# Why the larger trap has the brighter cell

You took the yellow on the right to mean that atoms wait longer when the trap is larger. The colour can't be compared across the white divider in that way: each half is divided by its own cell average. Those averages are $3.73\,b^2/D$ on the left and $0.556\,b^2/D$ on the right, where $D$ is the diffusivity, $R$ the trap radius and $b$ the cell radius.

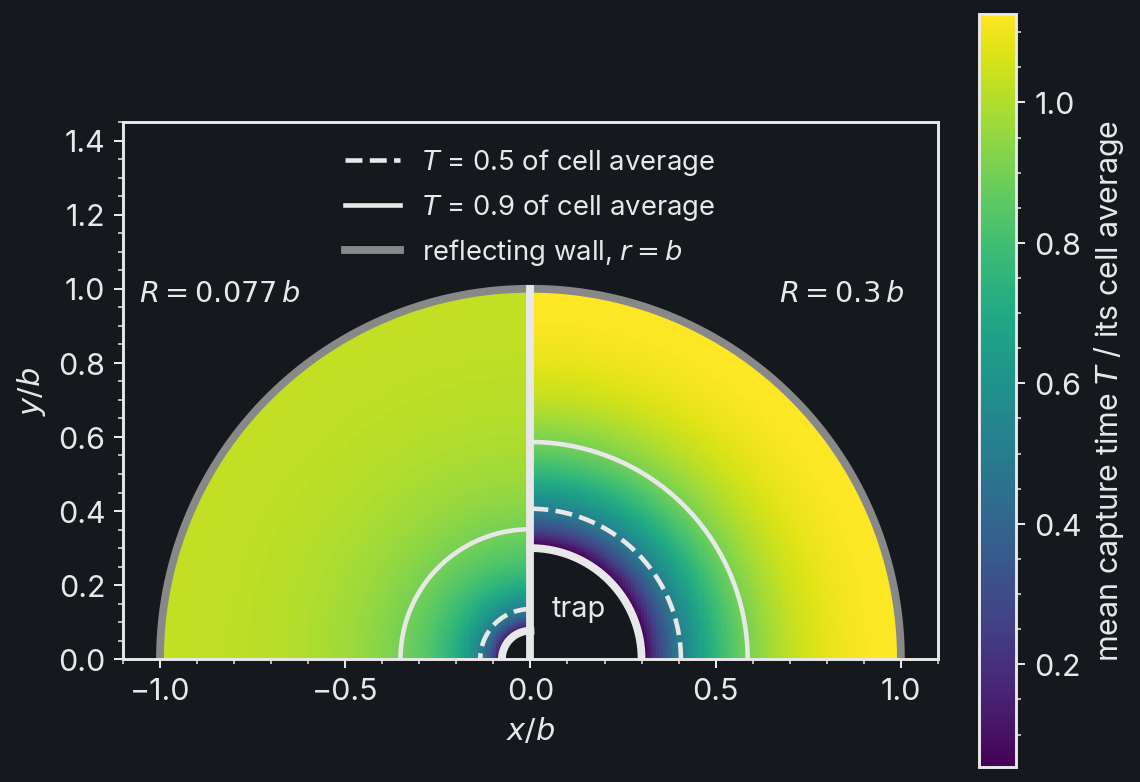

Take the colour just inside the grey wall in each half, read it off the bar, and multiply by that half's average. You get roughly 3.8 and 0.6 in units of $b^2/D$. Even from the farthest starting point, the larger trap captures about six times sooner.

**What the method does.** It solves $D\nabla^2T=-1$ for the mean capture time $T$, with $T=0$ on the trap and zero slope at the wall. The reflecting wall stands in for the neighbouring traps: an atom leaving one cell would enter a similar one. Averaging over uniform starts outside the trap gives $\overline T$, and $1/\overline T$ serves as the capture rate. In these scaled units the only setting is $R/b$.

**What the colour is good for.** It shows how well $\overline T$ stands in for the mean time from a particular start. Use the solid arcs, remembering that this is a section through a sphere, so volume goes as radius cubed. Cube each arc's radius, subtract the trap, and divide by the volume open to the atom. About 4% of starts on the left lie inside the 0.9 contour, against 18% on the right. On the left, $\overline T$ is within 10% for all the other starts; on the right, the colour also climbs to 1.13 at the wall.

**How far from dilute is the left half?** For $R\ll b$, and well inside the cell,

$$T\simeq\frac{b^3}{3DR}\left(1-\frac Rr\right),$$

where the bracket is the chance of escaping the trap from distance $r$. As $R/b\to0$, $\overline T$ tends to the prefactor and the 0.9 contour to $10R$, which is then deep inside the cell. Now read the left solid arc on the $x$ axis and divide by 0.077: it lies at less than half that many trap radii.

The lower average accounts for this. To first order, the finite cell reduces $\overline T$ by the fraction $9R/(5b)$, here 14%. The contour therefore marks $0.9\times0.86=0.774$ of the prefactor, which puts it near $R/(1-0.774)\approx4.4R$. A modest correction moves the contour a long way because $1-R/r$ rises so slowly there.

**What this does to the rate.** Compared with the dilute value $3DR/b^3$, $1/\overline T$ is 1.16 times larger on the left and 2.0 times larger on the right. That is why a 3.9-fold increase in $R$ shortens the average time 6.7-fold. These factors belong to equal spherical cells and neutral partners that react on contact; don't carry them over to randomly placed traps.